# Largest steady current in a closed plating gap

**The claim.** Two parallel plates of the same metal face each other across a gap of width $L$. The gap holds an unstirred solution of one salt. With $c_0$ the mean cation concentration, a steady current density $J$ leaves salt at every point of the liquid if $J<J_{\lim}$, where

$$J_{\lim}=\frac{2zFDc_0}{L(1-t_+)} .$$

At $J=J_{\lim}$ the steady salt concentration at the cathode is zero. For $J>J_{\lim}$ no steady state with a non-negative concentration exists. The comments below derive this twice.

**Signs and symbols.** The anode face is at $x=0$ and the cathode face at $x=L$. Current from anode to cathode counts as positive. The cation has charge number $z>0$ and concentration $c$; the anion has charge number $-\nu$, with $\nu>0$, and concentration $a$. Fluxes $N_+$ and $N_-$ are amounts per area and time, positive toward the cathode. $D$ is the diffusion coefficient of the salt, and $t_+$ is the cation transport number, the share of the current that cations carry where the composition is uniform. $F$, $R$ and $T$ are the Faraday constant, the gas constant and the temperature.

**A gap to calculate with.** Take two copper plates with $L$ = 25 µm, filled with a model copper(II) salt whose anion is divalent, so $z=\nu=2$. The conditions are $T$ = 298 K and $c_0$ = 500 mol/m³. The ionic diffusion coefficients are assumed: $D_+$ = 5 × 10⁻¹⁰ m²/s and $D_-$ = 10⁻⁹ m²/s. The salt is assumed to stay dissolved up to the concentration $2c_0$. All numbers below belong to this model.

## First derivation: the anions at rest

This route treats the steady state directly. It starts from the forces on single ions and eliminates the electric field.

**"The anions do not move."** The plates exchange cations with the liquid and are closed to anions, so $N_-=0$ at both faces. In a steady state without reactions in the liquid, $dN_-/dx=0$. Hence $N_-=0$ at every $x$. This is a statement about the sum of two contributions: diffusion drives anions toward the cathode, and the field drives them back at the same rate.

**"The field follows from the salt gradient."** For ideal dilute ions the Nernst–Planck equations, with electric potential $\phi$, read

$$N_+=-D_+\left(\frac{dc}{dx}+\frac{zFc}{RT}\frac{d\phi}{dx}\right),\qquad
N_-=-D_-\left(\frac{da}{dx}-\frac{\nu Fa}{RT}\frac{d\phi}{dx}\right).$$

Electroneutrality requires $\nu a=zc$. Where $c>0$, the condition $N_-=0$ therefore gives

$$\frac{F}{RT}\frac{d\phi}{dx}=\frac{1}{\nu a}\frac{da}{dx}=\frac{1}{\nu c}\frac{dc}{dx}.$$

The anion diffusion coefficient has dropped out, because a vanishing flux does not depend on the mobility that multiplies it.

**"Migration enlarges the diffusion current."** Insert this field into the cation flux:

$$N_+=-D_+\left(1+\frac{z}{\nu}\right)\frac{dc}{dx}.$$

The 1 in the bracket is diffusion and $z/\nu$ is migration. For $z=\nu$ the two contributions are equal. Since the anions carry no net current, $J=zFN_+$, and

$$\frac{dc}{dx}=-\frac{J}{zFD_+(1+z/\nu)} .$$

The steady state has uniform $J$, so the right side is a constant and the profile is a straight line.

**"The mean fixes the line."** A slope leaves one constant free. The closed gap supplies it: anions neither enter nor leave, so their mean concentration keeps its initial value, and electroneutrality passes this on to the cations. The mean of a straight line is its value at $x=L/2$. Therefore

$$c(x)=c_0+\frac{J}{zFD_+(1+z/\nu)}\left(\frac L2-x\right).$$

The lowest value lies at $x=L$. It is positive if and only if

$$J<J_{\lim}=\frac{2zFD_+c_0}{L}\left(1+\frac z\nu\right).$$

**"The two forms of the limit agree."** The claim contains $D$ and $t_+$, whereas the last line contains $D_+$. To connect them, allow a general anion flux and use $J=F(zN_+-\nu N_-)$. With the abbreviation $E=(zFc/RT)\,d\phi/dx$, the flux equations and electroneutrality give

$$\frac JF=-z(D_+-D_-)\frac{dc}{dx}-(zD_++\nu D_-)E .$$

Solve for $E$ and put it into $N_+=-D_+(dc/dx+E)$:

$$N_+=-D\frac{dc}{dx}+\frac{t_+J}{zF},\qquad
D=\frac{(z+\nu)D_+D_-}{zD_++\nu D_-},\qquad
t_+=\frac{zD_+}{zD_++\nu D_-}.$$

The second term is the cation flux at uniform composition, which identifies $t_+$. From these expressions,

$$1-t_+=\frac{\nu D_-}{zD_++\nu D_-},\qquad \frac{D}{1-t_+}=D_+\left(1+\frac z\nu\right).$$

This turns the limit just found into the claimed one. In the model gap $D$ = 6.67 × 10⁻¹⁰ m²/s and $t_+$ = 0.333, and the limit is

$J_{\lim}$ = 7720 A/m².

A change of $D_-$ at fixed $D_+$ changes $D$ and $t_+$ but leaves $J_{\lim}$ as it is.

**"Where the factor 2 comes from."** At the limit the line runs from $2c_0$ at the anode to zero at the cathode. Its slope has magnitude $2c_0/L$. If instead a reservoir held the concentration at $x=0$ at $c_0$, the largest slope magnitude would be $c_0/L$ and the limit would be halved. The factor 2 thus belongs to the closed gap, in which the salt lost near the cathode collects near the anode. It also explains the premise on solubility: the liquid at the anode must be able to hold $2c_0$.

**"The limit is approached and not crossed as the voltage rises."** Write $q=J/J_{\lim}$. The end concentrations are $c(0)=c_0(1+q)$ and $c(L)=c_0(1-q)$. Integration of the field equation gives

$$\phi(0)-\phi(L)=\frac{RT}{\nu F}\ln\frac{1+q}{1-q}.$$

Suppose in addition that both electrode reactions stay at equilibrium with the adjacent liquid. By the Nernst equation for ideal ions, the potential of each metal relative to its liquid contains $(RT/zF)\ln c$. The voltage between the plates, anode minus cathode, is then

$$V=\frac{RT}{F}\left(\frac1z+\frac1\nu\right)\ln\frac{1+q}{1-q},$$

and its inverse is

$$J=J_{\lim}\tanh\frac{z\nu FV}{2(z+\nu)RT}.$$

Every finite $V$ gives $J<J_{\lim}$. At $q$ = 0.9 the model gap needs $V$ = 75.6 mV, and the cathode concentration is 50 mol/m³.

"The limit is approached and not crossed as the voltage rises": the figure shows this step as the steady current density $J$ against $V$ in the model gap, with $z=\nu=2$, $L$ = 25 µm, $c_0$ = 500 mol/m³, $T$ = 298 K, $D_+$ = 5 × 10⁻¹⁰ m²/s and both electrode reactions at equilibrium. The current first rises almost in proportion to the voltage, then bends over and flattens just below $J_{\lim}$. The vertical line marks the voltage at which $q$ = 0.9; beyond it, additional voltage brings little additional current.

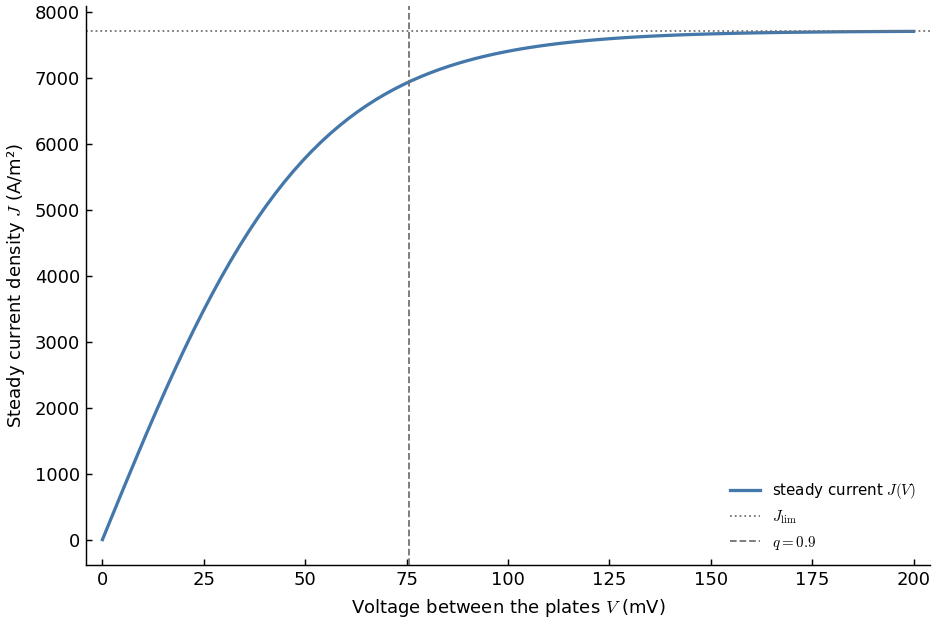

**A check at small voltage.** Expanding the hyperbolic tangent to first order gives

$$J=\frac{z^2F^2D_+c_0}{RT}\,\frac VL .$$

The factor before $V/L$ is the conductivity due to cations alone. This is what anions at rest require.

## Second derivation: switching on the current

This route begins with a uniform solution and follows it in time. It uses neither the electric field nor the diffusion coefficients of single ions. The steady state appears as a limit of the motion.

**"The flux law is a definition of two coefficients."** Take as premise the linear law

$$N_+=-D\frac{\partial c}{\partial x}+\frac{t_+J}{zF},$$

in which $D$ and $t_+$ are constants with $D>0$ and $0<t_+<1$. With $J=0$ the law defines $D$; with uniform $c$ it defines $t_+$. Electroneutrality makes $J$ independent of $x$, since a difference of $J$ between two planes would charge the liquid between them.

**"Salt enters at one plate and leaves at the other."** Let a constant $J>0$ start at $t=0$, when $c=c_0$ everywhere. At each face the metal exchanges cations alone, so $N_+=J/(zF)$ there. Comparison with the flux law gives the same slope at both faces:

$$\frac{\partial c}{\partial x}=-g,\qquad g=\frac{(1-t_+)J}{zFD}.$$

The factor $1-t_+$ is the part of the reacting cation flux that migration at uniform composition does not deliver. Diffusion has to deliver it. Inside the liquid, conservation of cations reads

$$\frac{\partial c}{\partial t}=-\frac{\partial N_+}{\partial x}=D\frac{\partial^2c}{\partial x^2}.$$

**"Project on cosines, but keep the boundary term."** Write

$$c(x,t)=c_0+\sum_{n=1}^{\infty}A_n(t)\cos\frac{n\pi x}{L},\qquad
A_n=\frac2L\int_0^L c\,\cos\frac{n\pi x}{L}\,dx .$$

The constant term stays $c_0$, because the slopes at the two faces are equal and the integral of $\partial c/\partial t$ over the gap is zero. Each cosine has zero slope at the faces although $c$ has slope $-g$, so the series must not be differentiated term by term in $x$. Differentiate the integral for $A_n$ in time instead, and integrate by parts twice:

$$\frac{dA_n}{dt}=-D\left(\frac{n\pi}{L}\right)^2A_n+\frac{2Dg}{L}\left[1-(-1)^n\right].$$

The bracket comes from the faces. It is zero for even $n$ and 2 for odd $n$. Since $A_n(0)=0$, even terms remain zero, and for odd $n$

$$A_n(t)=\frac{4gL}{\pi^2n^2}\left(1-e^{-n^2t/\tau}\right),\qquad \tau=\frac{L^2}{\pi^2D}.$$

The coefficients are bounded by a constant times $1/n^2$, so the series converges uniformly and may be evaluated at the faces.

**"The cathode is the place to watch."** The slope $v=\partial c/\partial x$ also obeys the diffusion equation. It starts at zero and equals $-g$ at both faces for $t>0$. The maximum principle for bounded solutions, which tolerates the jumps at the two corners at $t=0$, gives $-g\le v\le0$. Hence $c$ does not increase toward the cathode, and its minimum over the gap lies at $x=L$.

**"The long-time value gives the limit."** For odd $n$, $\cos n\pi=-1$. Thus

$$c(L,t)=c_0-\frac{4gL}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{1-e^{-n^2t/\tau}}{n^2}.$$

Every term of the sum grows with time, so the cathode concentration falls steadily. The sum of $1/n^2$ over odd $n$ is $\pi^2/8$, and

$$\lim_{t\to\infty}c(L,t)=c_0-\frac{gL}{2}.$$

This is positive if and only if $g<2c_0/L$. Inserting $g$ yields

$$J<\frac{2zFDc_0}{L(1-t_+)}=J_{\lim}.$$

The claim is reached a second time. At $J=J_{\lim}$ the cathode concentration is positive at every finite time and tends to zero.

**"Above the limit, depletion has a date."** For $J>J_{\lim}$ the long-time value would be negative, so $c(L,t)$ passes through zero at a finite time $t_d$. Since $gL/2=c_0J/J_{\lim}$, that time satisfies

$$\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2t_d/\tau}}{n^2}=1-\frac{J_{\lim}}{J}.$$

The left side falls continuously from 1 to 0, so there is one solution. For $J/J_{\lim}$ = 1.5, the model gap has $\tau$ = 95.0 ms and $t_d$ = 84.4 ms. A current above the limit can therefore flow for a time; the limit concerns steady operation.

**"Depletion is not yet a dendrite."** Both derivations use flat faces and one coordinate across the gap. They determine when salt runs out at the cathode. The shape of the deposit needs an equation for a surface that varies along the plate, so $J_{\lim}$ by itself is a depletion criterion and not a proof of dendritic growth.

## What each route assumes

**Common to both.** The plates are wide enough for a one-dimensional description, and their faces are treated as fixed. The liquid is at rest, its bulk is electroneutral, and the charged layers at the faces are left out of the gap. The salt is fully dissociated into one kind of cation and one kind of anion, it does not precipitate, and no reaction consumes either ion within the liquid. Each electrode reaction exchanges the metal cation alone. The gap is closed to anions.

**The first route.** It assumes a steady state and ideal dilute ions that obey the Nernst–Planck equations at uniform temperature, with constant $D_+$. Constancy of $D_-$ is not needed for the limit in terms of $D_+$, because $D_-$ multiplies a flux that is zero. The formula for $V$ needs the further premise of electrode reactions at equilibrium.

**The second route.** It assumes a uniform initial solution, a constant applied current and the linear flux law with constant $D$ and $t_+$. It does not assume ideal ions or any relation between diffusion and mobility. In return, it takes $D$ and $t_+$ as given, while the first route expresses them through the ions.

**What constancy contributes.** Let $K=D/(1-t_+)$ be a positive function of $c$, and keep the flux law. In the steady state $J=-zFK(c)\,dc/dx$. At the limit the concentration runs from an anode value $c_A$ to zero, and integration over the gap gives

$$J_{\lim}=\frac{zF}{L}\int_0^{c_A}K\,dc,\qquad
c_0=\frac{\int_0^{c_A}cK\,dc}{\int_0^{c_A}K\,dc}.$$

The second equation determines $c_A$ from the amount of salt in the gap. For constant $K$ it gives $c_A=2c_0$, and the first equation returns the claimed formula. The factor 2 thus rests on two premises: a closed gap and a constant ratio $D/(1-t_+)$.